# The Poisson residue law for random spray impacts

## Beside the statement

**The claim.** Drops strike a wafer at a mean rate $J$ per unit area and time, and each drop removes every particle within a distance $b$ of its point of impact. Of $N_0$ initial particles, $N(t)$ remain after a time $t$. A bar denotes the mean over repetitions of the spray, with the initial particle positions held fixed. If the impacts are independent, in the sense that each route below makes precise, then

$$\frac{\bar N(t)}{N_0}=e^{-\pi b^2Jt},\qquad t_m=\frac{\ln(N_0/m)}{\pi b^2J}. \tag{1}$$

Here $t_m$ is the time at which the mean has fallen to a chosen value $m$, with $0<m\le N_0$.

**The premises both routes share.** The particles are points that stay in place until they are removed. Removal is instantaneous, a removed particle does not return, and the spray adds none. The particles do not influence where drops land. The wafer is a disc of radius $R$ and area $A=\pi R^2$, an impact counts when its centre lands on the wafer, and every particle lies at least $b$ from the rim. Both $b$ and $J$ are constant.

**At "within radius $b$": turn the circle around.** An impact at $\mathbf y$ removes a particle at $\mathbf x$ when $|\mathbf x-\mathbf y|\le b$. This condition is symmetric in the two points, so the circle may be drawn around the particle instead of the drop. Call it the particle's *capture disc*. The particle survives if and only if no impact centre has fallen in that disc. A question about many overlapping footprints thus becomes a question about one fixed region being empty. The area of the disc, and the mean number of impacts it receives per unit time, are

$$a=\pi b^2,\qquad k=aJ.$$

## Route I: count the drops

**At "independently": there are two premises.** Fix the interval from $0$ to $t$, and let $n$ be the number of impacts on the whole wafer in that interval.

- **I-a.** The number $n$ has the Poisson distribution with mean $\Lambda=JAt$:

$$P_n=e^{-\Lambda}\frac{\Lambda^n}{n!}. \tag{2}$$

- **I-b.** Given $n$, the impact points are mutually independent, and each is uniformly distributed over the wafer.

**Where the weights come from.** Let a source hold $M>\Lambda$ drops, each of which lands on the wafer during the interval with probability $\Lambda/M$, independently of the others. The probability of $n$ landings is binomial:

$$\binom Mn\left(\frac\Lambda M\right)^n\left(1-\frac\Lambda M\right)^{M-n}=\frac{\Lambda^n}{n!}\,\frac{M(M-1)\cdots(M-n+1)}{M^n}\left(1-\frac\Lambda M\right)^{M-n}.$$

As $M\to\infty$ at fixed $n$ and $\Lambda$, the middle factor on the right tends to $1$ and the last tends to $e^{-\Lambda}$. Premise I-a is therefore the limit of many independent drops, each with a small chance of arriving in the interval.

**One drop, then $n$ drops.** By uniformity, one impact falls in a given capture disc with probability

$$p=\frac aA=\frac{b^2}{R^2}.$$

It misses with probability $1-p$. By I-b the probabilities of missing multiply, so a particle survives $n$ impacts with probability $(1-p)^n$.

**The exponential comes from a sum.** The survival probability $S(t)$ is the average of $(1-p)^n$ with the weights (2):

$$S(t)=e^{-\Lambda}\sum_{n=0}^{\infty}\frac{[\Lambda(1-p)]^n}{n!}=e^{-\Lambda}e^{\Lambda(1-p)}=e^{-p\Lambda}. \tag{3}$$

No expansion in small $p$ has been made. In the exponent, $p\Lambda=(a/A)JAt=kt$, so the wafer area cancels. The shape of the disc has not been used either: the same sum shows that any fixed region of the wafer with area $\sigma$ stays free of impacts with probability $e^{-J\sigma t}$.

**From one particle to $N_0$.** Let $X_i$ equal $1$ if particle $i$ survives and $0$ otherwise. Then $N=\sum_iX_i$, and each $X_i$ has mean $S$. The mean of a sum is the sum of the means whether or not the terms are independent, so

$$\bar N(t)=N_0S(t)=N_0e^{-\pi b^2Jt}.$$

Two neighbours may be removed by the same drop without altering this step. Setting $\bar N=m$ and taking logarithms gives $\pi b^2Jt_m=\ln(N_0/m)$, which completes (1).

## Route II: balance the losses in time

**A new premise.** This route uses neither the distribution (2) nor the total number of drops. It starts from a statement about the next short interval.

- **II.** Given any history of impacts up to time $t$, the probability that a given capture disc receives at least one impact between $t$ and $t+h$ is $kh+r$. The remainder obeys $|r|\le\rho(h)$, where $\rho(h)/h\to0$ as $h\to0$, with the same bound $\rho$ for all times, histories and discs.

The words "given any history" carry the independence: a disc that has so far been missed has the same leading-order chance of being hit as any other.

**The loss in one step.** Fix a history up to time $t$, which fixes the $N(t)$ particles still present. Each is lost in the next interval if its capture disc is hit. The expected loss is the sum of these hit probabilities over the particles present, and so equals $khN(t)$ plus a remainder no larger in magnitude than $N_0\rho(h)$. A drop that removes two particles contributes to two terms of the sum, as it must, since the count falls by two.

**Why the equation closes.** The leading term of the loss is linear in $N(t)$ and does not contain the positions of the survivors. Averaging it over all histories therefore introduces no quantity other than $\bar N$:

$$\left|\bar N(t+h)-\bar N(t)+kh\,\bar N(t)\right|\le N_0\,\rho(h). \tag{4}$$

Since $\bar N\le N_0$ and the bound does not depend on $t$, inequality (4) makes $\bar N$ continuous. Dividing by $h$ and letting $h\to0$ gives the derivative from the right. Applying (4) at $t-h$ and using continuity gives the same value from the left. Hence

$$\frac{d\bar N}{dt}=-k\bar N,\qquad \bar N(0)=N_0. \tag{5}$$

**The integration.** By (5), the product $e^{kt}\bar N$ has zero derivative and keeps its initial value $N_0$. This gives $\bar N=N_0e^{-kt}$, the first part of (1). The mean is thus positive and strictly decreasing, so it can serve as the variable of integration for the elapsed time:

$$t_m=\int_m^{N_0}\frac{d\bar N}{k\bar N}=\frac1k\ln\frac{N_0}{m}.$$

With $k=\pi b^2J$ this is the second part of (1).

**Where the overlap of footprints went.** A capture disc receives $kt$ impacts on average, but impacts after the first find its particle gone. The factor $\bar N$ on the right of (5) accounts for this. Replacing it by $N_0$ would count each repeated hit as a new removal and give the straight line $N_0(1-kt)$. The ratio of mean removals to mean hits is

$$\eta=\frac{1-e^{-kt}}{kt}. \tag{6}$$

At $kt=1$ the footprints laid down have a mean total area equal to that of the wafer, and yet a fraction $1/e$ of the particles remains on average.

## Beside the numbers

**A model wafer.** Take a wafer of diameter 200 mm carrying 100 polystyrene particles. Assume a removal radius of 10 µm and an impact rate of 10⁵ cm⁻² s⁻¹. Both are parameters of a model spray, and the times below are the model's. The particle material enters through the assumed $b$.

The capture area is 314 µm², and one drop hits a given particle with probability 1.00 × 10⁻⁸. The decay constant $k$ is 0.314 s⁻¹, and $1/k$ is 3.18 s. By (1), the mean number of impacts on the wafer up to $t_m$ is $\Lambda=(R/b)^2\ln(N_0/m)$.

| Target mean $m$ | Mean hits per disc, $kt_m$ | Time $t_m$ (s) | Mean impacts on the wafer |
|---|---|---|---|
| 10 | 2.30 | 7.33 | 2.30 × 10⁸ |
| 1 | 4.61 | 14.7 | 4.61 × 10⁸ |
| 0.1 | 6.91 | 22.0 | 6.91 × 10⁸ |

**Reading the table.** Each further factor of ten in the mean costs the same time, $(\ln10)/k$, here 7.33 s. When a mean of one particle is left, (6) gives a ratio of removals to hits of 0.215. By (1), doubling $J$ halves every time in the table, and doubling $b$ divides it by four.

## What Route I assumes

**The count law is needed.** Keep I-b, but allow any distribution $P_n$, with generating function $G(z)=\sum_nP_nz^n$. The averaging step in (3) then gives

$$S=G(1-p). \tag{7}$$

Suppose that $S=e^{-p\Lambda}$ holds for a whole interval of removal radii under the same spray. Then $G(z)=e^{\Lambda(z-1)}$ on an interval inside $0<z<1$. Both sides are analytic for $|z|<1$, so their Taylor coefficients agree, and these coefficients are the weights (2). Given I-b, the Poisson count is thus necessary as well as sufficient for (1) to hold over a range of radii.

**If the number of drops is metered.** Let the wafer receive a fixed whole number $n=JAt$ of impacts, so that $np=kt$. The survival probability is now $S_{\rm fix}=(1-p)^n$. Integrating $1\le1/(1-u)\le1/(1-p)$ over $u$ from $0$ to $p$ gives $p\le-\ln(1-p)\le p/(1-p)$. The ratio $S_{\rm fix}/e^{-kt}$ therefore lies between $\exp[-np^2/(1-p)]$ and $1$. With $1-e^{-x}\le x$ it follows that

$$0\le1-\frac{S_{\rm fix}}{e^{-kt}}\le\frac{kt\,p}{1-p}. \tag{8}$$

For the model wafer, at the dose that leaves a mean of one particle, the upper bound is 4.61 × 10⁻⁸.

**The order of arrival is not needed.** Premises I-a and I-b concern the total collected in one interval, and the rate enters through the dose $Jt$. A single burst inside the interval, with a Poisson number of independently placed drops of mean $\Lambda$, leaves the same mean residue at the end. That burst violates II, because the hit probability in a step containing it does not vanish as $h\to0$. Route I therefore covers cases that Route II does not. For a rate that varies in time, it gives (1) for the residue with $Jt$ replaced by $\int_0^tJ\,dt'$, provided I-a and I-b hold with that dose.

**Uniformity fixes the value of $p$.** Let the rate be a function $J(\mathbf y)$ of position, with the impact points drawn independently from a density proportional to it. Then $\Lambda$ is $t$ times the integral of $J$ over the wafer, and $p$ is the share of that integral lying in the capture disc. Equation (3) gives, for particle $i$,

$$S_i=\exp\left[-t\int_{D_i}J(\mathbf y)\,d^2y\right],$$

where $D_i$ is the part of its capture disc that lies on the wafer. This form also shows why the particles were kept away from the rim. For a particle on the rim, the wafer lies on one side of the tangent, so $D_i$ has an area below $a/2$. Under uniform $J$ its decay constant is then below $k/2$.

## What Route II assumes

**Independence between drops is not needed.** Premise II concerns one capture disc at a time. To see what this permits, let drops land in simultaneous pairs, the second displaced from the first by a fixed vector of length $d$. Let the first drops hit any region of area $\sigma$ with probability $(J/2)\sigma h$ to leading order, whatever the history. For particles at least $b+d$ from the rim, the local rate of all drops is still $J$.

Such a particle is removed when a first drop lands in its capture disc or in a copy of that disc shifted by $d$. The two discs share a lens made of two circular segments. For $d\le2b$ its area is

$$L(d)=4\int_{d/2}^{b}\sqrt{b^2-x^2}\,dx=2b^2\arccos\frac{d}{2b}-\frac d2\sqrt{4b^2-d^2},$$

and $L=0$ for larger $d$. The union has area $2a-L$, so the argument leading to (5) holds with the decay constant

$$k_{\rm pair}=\frac J2\,(2a-L)=k\left(1-\frac{L}{2a}\right). \tag{9}$$

For $d\ge2b$ this equals $k$. The law (1) then holds although the paired positions violate I-b, so Route II also covers cases that Route I does not.

**Hits on one disc must come singly.** For $d<2b$, both drops of a pair can strike the same capture disc. The disc still receives a mean of $kh$ impacts in a step, but its chance of at least one is $k_{\rm pair}h$ to leading order, which is smaller. Premise II equates these two quantities to first order in $h$, and so excludes such double hits. By (9), $k_{\rm pair}/k$ is 0.804 at $d=b$ and $1/2$ at $d=0$.

**The past must not predict the next hit.** Let the rate stay constant during a run, but equal $J(1+\varepsilon)$ or $J(1-\varepsilon)$ with equal probability from run to run, where $0<\varepsilon<1$. Each kind of run obeys (1) with its own rate. Averaging the two gives

$$S=e^{-kt}\cosh(\varepsilon kt),\qquad -\frac1S\frac{dS}{dt}=k\left[1-\varepsilon\tanh(\varepsilon kt)\right]. \tag{10}$$

The loss rate per survivor falls with time, because survival makes the weaker spray the more probable one. Premise II therefore fails for the combined set of runs. Premise I-a fails too, since I-b still holds and (10) differs from (3).

Because $\cosh(\varepsilon kt)>1$ for $t>0$, inserting the mean rate into (1) underestimates the residue of this spray. With an assumed $\varepsilon$ of 0.5, solving (10) for a mean of one particle on the model wafer gives 24.9 s, against 14.7 s for the steady spray.

On a logarithmic scale the mean residue of the steady spray falls along a straight line in time, and pairing the drops at $d=b$ only reduces its slope by the factor 0.804, whereas a rate that varies between runs bends the curve upward. All three curves are for the model wafer, with $N_0$ = 100, $b$ = 10 µm and the same mean rate of 10⁵ cm⁻² s⁻¹. The bent curve, drawn for $\varepsilon$ = 0.5, starts with the steady decay constant $k$ and tends to that of the weaker spray, $k(1-\varepsilon)$.

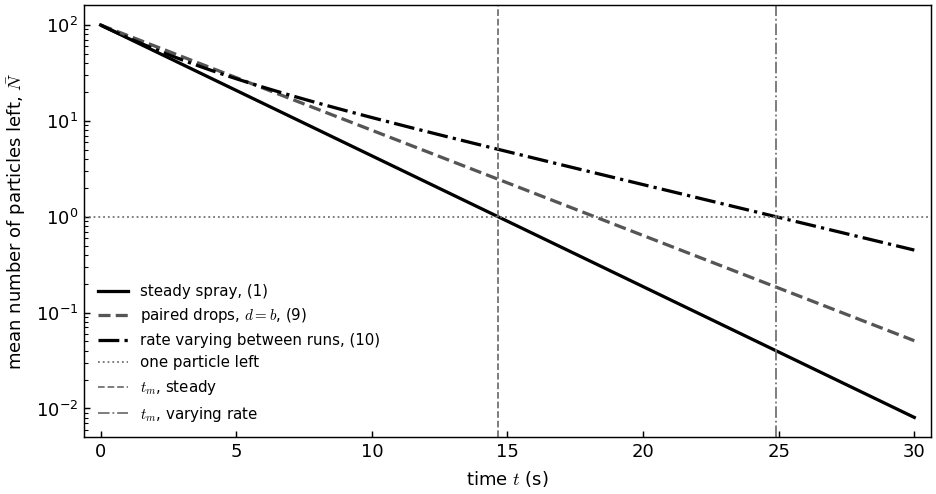

## What neither route needs for the mean

**The arrangement of the particles.** Neither derivation used the distances between particles, but these distances enter the distribution of $N$. Under I-a and I-b, two particles a distance $d$ apart both survive when the union of their capture discs is empty. By the rule stated after (3), this has probability

$$e^{-Jt(2a-L)}=S^2e^{JtL(d)}.$$

For $t>0$ their fates are thus positively correlated when $d<2b$. If all separations are at least $2b$, any $j$ of the discs have total area $ja$ and are all empty with probability $S^j$. The survivals are then mutually independent, and $N$ is binomial with $N_0$ trials and probability $S$.

**How likely that separation is.** Suppose the particles were first placed independently and uniformly within a radius $R-b$ of the wafer centre. A given pair is closer than $2b$ with probability at most $4b^2/(R-b)^2$. Summing over the $N_0(N_0-1)/2$ pairs bounds the probability of any such pair by $2N_0(N_0-1)b^2/(R-b)^2$, which is 1.98 × 10⁻⁴ for the model wafer.

**At "a mean of $m$": the chance of a clean wafer.** For particles separated by at least $2b$, the binomial distribution gives

$$\Pr(N=0)=\left(1-e^{-kt}\right)^{N_0}, \tag{11}$$

which equals $(1-m/N_0)^{N_0}$ at $t=t_m$. With a mean of one particle left, the model wafer is clean with probability 0.366. To reach a prescribed probability $q$ of a clean wafer, solve (11) for the time:

$$t_q=-\frac1k\ln\left(1-q^{1/N_0}\right).$$

For a $q$ of 0.99, the model wafer needs 29.3 s, at which time its mean residue is 0.0100 particles.